# Pattern displacement released by removing a stressed absorber

## Statement

A flat, stress-free plate of thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$ carries on one face a uniform film of thickness $t$ and equal biaxial stress $S$. Tension is positive. Marks are fixed to the plate's face under the film. Let

$$M=\frac{E}{1-\nu},\qquad s=\frac{St}{Mh}=\frac{St(1-\nu)}{Eh}. \tag{1}$$

To first order in $t/h$, complete removal of the film changes the in-plane strain of that face by

$$\Delta\varepsilon_{\text{free}}=4s=\frac{4St(1-\nu)}{Eh} \tag{2}$$

if the plate is free of external forces before and after removal, and by

$$\Delta\varepsilon_{\text{flat}}=s=\frac{St(1-\nu)}{Eh} \tag{3}$$

if it is held flat, without in-plane force, before and after removal. With the plate's centre and orientation fixed, a mark at position $\mathbf r$ from the centre moves along the face by

$$\Delta\mathbf u=\Delta\varepsilon\,\mathbf r. \tag{4}$$

Removing a tensile film moves the marks outward. Removing a compressive film moves them inward.

## Premises and conventions

1. The plate occupies $-h/2<z<h/2$ and the film $h/2<z<h/2+t$. The coordinates $x,y$ lie in the mid-plane, with their origin at the plate's centre.
2. Plate and film are homogeneous, isotropic and linearly elastic, and are perfectly bonded. The film has biaxial modulus $M_f$, defined from its own elastic constants as $M$ is in (1). Young's moduli are positive and Poisson ratios lie between 0 and $1/2$.
3. Strain is measured from the bare plate. $S$ is the stress that the film has when the plate is held at its bare dimensions. It is uniform in the plane and through the film.
4. Stress normal to the faces is zero, and straight normals remain straight and normal to the mid-plane. Slopes are small, so that terms quadratic in the slope are dropped from the strain.
5. At the edges, the conditions are imposed on the force and moment resultants through the thickness.
6. Temperature is the same before and after removal. Removal takes away the film and leaves the plate's dimensions and elastic constants unchanged. Weight is left out of both states.
7. "Held flat" means that the mid-plane has zero deflection. The holder can supply edge couples but no in-plane force.

Because the response is elastic, the strain after removal depends on the final loads and not on the order in which parts of the film were removed. Each change therefore follows from two equilibrium states: plate with film, and bare plate. By premises 1 and 3, the bare plate has zero strain in both the free and the flat condition.

## Proof

### Step 1: the biaxial modulus

With zero normal stress, Hooke's law for the plate reads

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E},\qquad \varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}.$$

For equal in-plane strains $\varepsilon_x=\varepsilon_y=\varepsilon$, subtraction gives $(1+\nu)(\sigma_x-\sigma_y)=0$. The two stresses are thus equal, and

$$\sigma=\frac{E}{1-\nu}\,\varepsilon=M\varepsilon. \tag{5}$$

The film obeys the same law for strain added to its initial state, so its stress is $S+M_f\varepsilon$.

### Step 2: a strain field of uniform curvature

Take constants $e$ and $k$, and the displacements

$$w=-\frac{k}{2}(x^2+y^2),\qquad u_x=ex-z\frac{\partial w}{\partial x},\qquad u_y=ey-z\frac{\partial w}{\partial y}. \tag{6}$$

They satisfy the straight-normal premise. Differentiation gives

$$u_x=(e+kz)x,\qquad u_y=(e+kz)y,$$

$$\varepsilon_x=\varepsilon_y=e+kz,\qquad \frac{\partial u_x}{\partial y}+\frac{\partial u_y}{\partial x}=0. \tag{7}$$

Thus $e$ is the mid-plane strain and $k$ is the strain gradient through the thickness. The stresses are

$$\sigma_{\text{plate}}=M(e+kz),\qquad \sigma_{\text{film}}=S+M_f(e+kz). \tag{8}$$

They do not depend on $x$ or $y$. The force and moment resultants are therefore uniform, and they satisfy the plate equilibrium equations without a distributed load. It remains to choose $e$ and $k$ so that the edge conditions hold.

### Step 3: force and moment resultants

The in-plane force per unit length of a cross-section is

$$N=\int_{-h/2}^{h/2}M(e+kz)\,dz+\int_{h/2}^{h/2+t}\left[S+M_f(e+kz)\right]dz.$$

The term in $kz$ integrates to zero over the plate. The film's mean height is $(h+t)/2$, hence

$$N=Mhe+t\left[S+M_f\left(e+k\frac{h+t}{2}\right)\right]. \tag{9}$$

The moment about the mid-plane, per unit length, is the integral of $z\sigma$. For the plate it is $Mh^3k/12$. For the film one needs

$$\int_{h/2}^{h/2+t}z\,dz=\frac{t(h+t)}2,\qquad \int_{h/2}^{h/2+t}z^2\,dz=\frac{h^2t}{4}+\frac{ht^2}{2}+\frac{t^3}{3}.$$

The total moment is therefore

$$m=\frac{Mh^3k}{12}+\frac{t(h+t)}2(S+M_fe)+M_fk\left(\frac{h^2t}{4}+\frac{ht^2}{2}+\frac{t^3}{3}\right). \tag{10}$$

### Step 4: the free plate with its film

A free edge transmits neither force nor moment. Since the resultants are uniform, $N=0$ and $m=0$ throughout. Introduce

$$\tau=\frac th,\qquad \rho=\frac{M_f}{M},\qquad b=\frac{kh}{2}.$$

Here $b$ is the bending part of the strain at the face $z=h/2$. Dividing (9) by $Mh$ and (10) by $Mh^2/2$ gives two linear equations:

$$(1+\rho\tau)e+\rho\tau(1+\tau)b=-s, \tag{11}$$

$$\rho\tau(1+\tau)e+\left[\frac13+\rho\tau\left(1+2\tau+\frac43\tau^2\right)\right]b=-s(1+\tau). \tag{12}$$

Now let $\tau$ tend to zero at fixed $\rho$ and fixed $S/M$. The load $s=(S/M)\tau$ is itself of first order. Terms that contain a product of $\tau$ with $e$, $b$ or $s$ are of second order. What remains is

$$e=-s,\qquad \frac b3=-s. \tag{13}$$

The mid-plane strain is $-s$ and the bending strain at the face is $-3s$. The total strain at the face is

$$\varepsilon_{\text{face}}=e+b=-4s. \tag{14}$$

The film force $St$ accounts for both parts. Spread over the thickness $h$, it gives the strain of size $St/(Mh)$. Acting at distance $h/2$ from the mid-plane, it also has the moment $Sth/2$. Division by the bending stiffness $Mh^3/12$ gives a strain gradient of size $6St/(Mh^2)$, and multiplication by $h/2$ gives a face strain of size $3St/(Mh)$.

### Step 5: removal from the free plate

After removal there is no film force, and the bare plate has zero strain. The change is

$$\Delta\varepsilon_{\text{free}}=0-(-4s)=4s,$$

which proves (2).

### Step 6: removal from the plate held flat

For zero deflection, (6) requires $k=0$. The holder supplies no in-plane force, so $N=0$ still holds. Equation (9) then gives

$$e_{\text{flat}}=-\frac{St}{Mh+M_ft}=-\frac{s}{1+\rho\tau}. \tag{15}$$

To first order in $\tau$ this is $-s$. The strain has the same value at every depth, including the face with the marks. Removal takes it to zero, so the change is $+s$, which proves (3).

The condition $m=0$ is no longer imposed, because the holder can supply a moment. Putting $k=0$ and (15) into (10) gives the edge couple per unit length,

$$m_{\text{flat}}=\frac{St(h+t)}{2}\,\frac{Mh}{Mh+M_ft}. \tag{16}$$

Its first-order value is $Sth/2$, the moment that bends the free plate. After removal the required couple is zero. The holder thus cancels the bending part of the film's action and leaves the membrane part.

### Step 7: uniqueness

Suppose that two fields obeying the premises solve the same free or flat problem. In their difference, the initial film stress $S$ cancels. In the free problem the difference has no external load. In the flat problem it has no deflection and no in-plane load, so the holder does no work on it. The principle of virtual work then gives

$$\int \boldsymbol\sigma_d:\boldsymbol\varepsilon_d\,dV=0,$$

where $d$ denotes the difference. For the elastic constants of premise 2, the integrand is positive unless the in-plane strain vanishes. Hence $\boldsymbol\varepsilon_d=0$, and the strains found above are the solutions. The plate's outline did not enter: the moment is equal in all in-plane directions and has no twisting component on any edge.

### Step 8: from strain to displacement

At the face $z=h/2$, the displacement with film is $(e+b)\mathbf r$ by (7). For the bare plate it is zero. The displacement released by removal is the difference,

$$\Delta\mathbf u=-(e+b)\mathbf r=\Delta\varepsilon\,\mathbf r.$$

Fixing the centre and the orientation excludes a rigid shift and a rigid rotation. This proves (4). $\square$

## Check by energy

The factors 4 and 1 also follow from a minimum principle. To first order in $t/h$, the film force per unit length remains $St$ while the plate deforms. The energy per unit area, apart from a constant, is

$$U=\int_{-h/2}^{h/2}M(e+kz)^2\,dz+2St\left(e+\frac{kh}{2}\right). \tag{17}$$

The first term is the plate's elastic energy, since two equal stresses each contribute $M\varepsilon^2/2$. The second is the work of the film force in two directions. Integrating and completing squares gives

$$U=Mh\left(e+\frac{St}{Mh}\right)^2+\frac{Mh^3}{12}\left(k+\frac{6St}{Mh^2}\right)^2-\frac{4S^2t^2}{Mh}. \tag{18}$$

For the free plate both squares vanish at the minimum, which gives $e=-s$ and $kh/2=-3s$. For the flat plate $k=0$ is prescribed. The second square is then fixed, and the minimum over $e$ is again at $e=-s$. The face strains are $-4s$ and $-s$, as in Steps 4 and 6.

## First correction for film thickness and stiffness

Equations (11) and (12) retain the film's stiffness and its finite lever arm. Inserting the leading values (13) into their small terms gives the next order:

$$e=-s+4\rho\tau s,\qquad b=-3s-3\tau s+12\rho\tau s.$$

Adding these strains and reversing the sign gives

$$\Delta\varepsilon_{\text{free}}=4s\left[1+\tau\left(\frac34-4\rho\right)+O(\tau^2)\right]. \tag{19}$$

For the flat plate, expansion of (15) gives

$$\Delta\varepsilon_{\text{flat}}=s\left[1-\rho\tau+O(\tau^2)\right]. \tag{20}$$

The term $3\tau/4$ comes from the height of the film's centre above the face. The terms in $\rho$ come from the change of film stress as the plate yields to it.

## Consequences

**Change of holding.** The first-order strains of the three states give these changes at the marked face:

| Initial state | Final state | Change of face strain |
|---|---|---|
| with film, free | bare | $4s$ |
| with film, flat | bare | $s$ |
| with film, free | with film, flat | $3s$ |

The first change is the sum of the other two. Mark positions recorded before removal therefore need a statement of how the plate was held.

**Dependence on depth.** For the free plate, removal changes the strain at height $z$ by

$$\Delta\varepsilon(z)=s\left(1+\frac{6z}{h}\right). \tag{21}$$

The change is zero at $z=-h/6$ and equals $-2s$ at the back face. For the plate held flat it is $s$ at every depth.

Step 6, in which the holder cancels the bending part of the film's action, is illustrated by the change of strain on removal, plotted in units of $s$ against height in the plate, to first order in $t/h$. The line for the free plate rises from $-2s$ at the back face through zero at $z=-h/6$ to $4s$ at the marked face, while the line for the plate held flat stays at $s$. The two lines cross at the mid-plane, where only the membrane part acts.

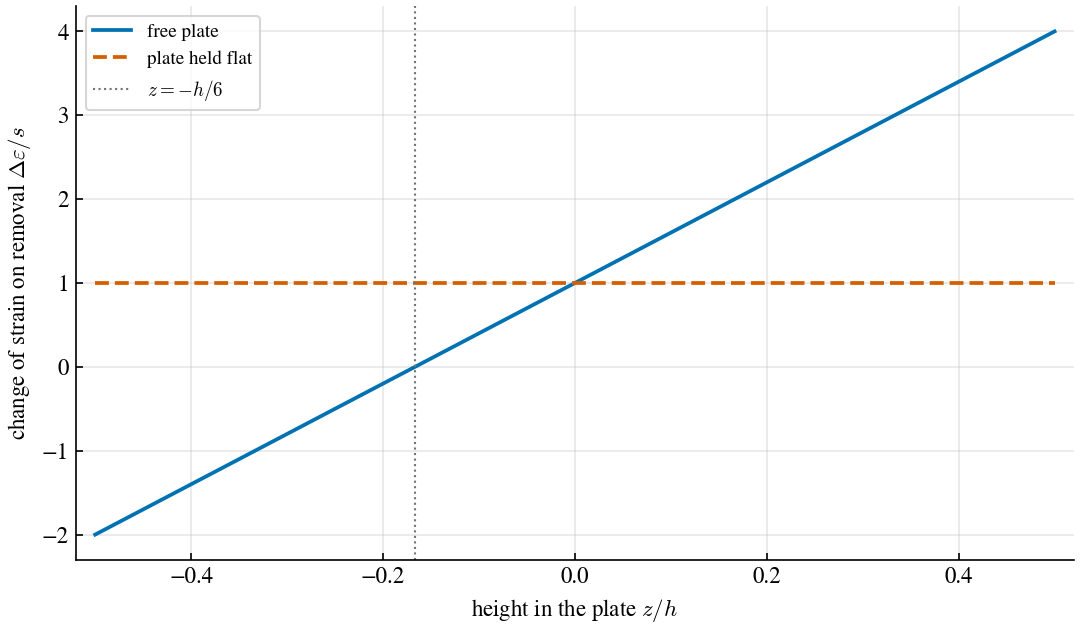

**Displacement from measured bow.** Let $B$ be the size of the height difference between the centre and radius $r$ for the free plate with film. From (6) and (13),

$$B=\frac{|k|r^2}{2}=\frac{3|s|r^2}{h}.$$

Eliminating $s$ gives the sizes of the displacements at that radius:

$$|\Delta u_{\text{flat}}|=\frac{hB}{3r},\qquad |\Delta u_{\text{free}}|=\frac{4hB}{3r}. \tag{22}$$

The elastic constants and the film stress have dropped out.

**Change of scale.** Removal takes a mark from $\mathbf r$ to $(1+\Delta\varepsilon)\mathbf r$. Multiplication of all coordinates by $1/(1+\Delta\varepsilon)$ restores every mark to its earlier position. The displacement released by uniform removal is therefore a pure magnification. In ideal projection with reduction factor $R$, image coordinates are mask coordinates divided by $R$ in size, so the image displacement has size $|\Delta u|/R$.

## Numerical illustration

An opaque molybdenum silicide (MoSi) film of thickness 50 nm and stress −100 MPa lies on a fused silica plate. The negative sign denotes compression. The model plate has an assumed thickness of 6.35 mm, an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.17. The film's biaxial modulus is assumed to be 200 GPa; it enters the corrections (19) and (20). The mark considered is 50 mm from the centre.

The plate's biaxial modulus is $M=$ 84.3 GPa, and the film force per unit length is $St=$ −5 N/m. Equation (1) gives $s=$ −9.34 × 10⁻⁹. The released strains and radial displacements are:

| Condition before and after removal | Strain change | Radial displacement |
|---|---|---|
| free plate | −3.73 × 10⁻⁸ | −1.87 nm |
| plate held flat | −9.34 × 10⁻⁹ | −0.467 nm |

The negative displacements point toward the centre: the compressive film had stretched the face, and its removal lets the face contract.

The complete equations (11), (12) and (15) change these results by the relative amounts −6.88 × 10⁻⁵ for the free plate and −1.87 × 10⁻⁵ for the flat plate. The free plate with film has a bow of 11.0 nm between the centre and the mark. Its slope at the mark is 4.41 × 10⁻⁷, and half the square of this slope, the size of the strain term dropped in premise 4, is 9.73 × 10⁻¹⁴.

With an assumed reduction factor of 4, the displacement for the plate held flat shifts the image of the mark by 0.117 nm toward the image centre. These values belong to the model plate with the assumed constants.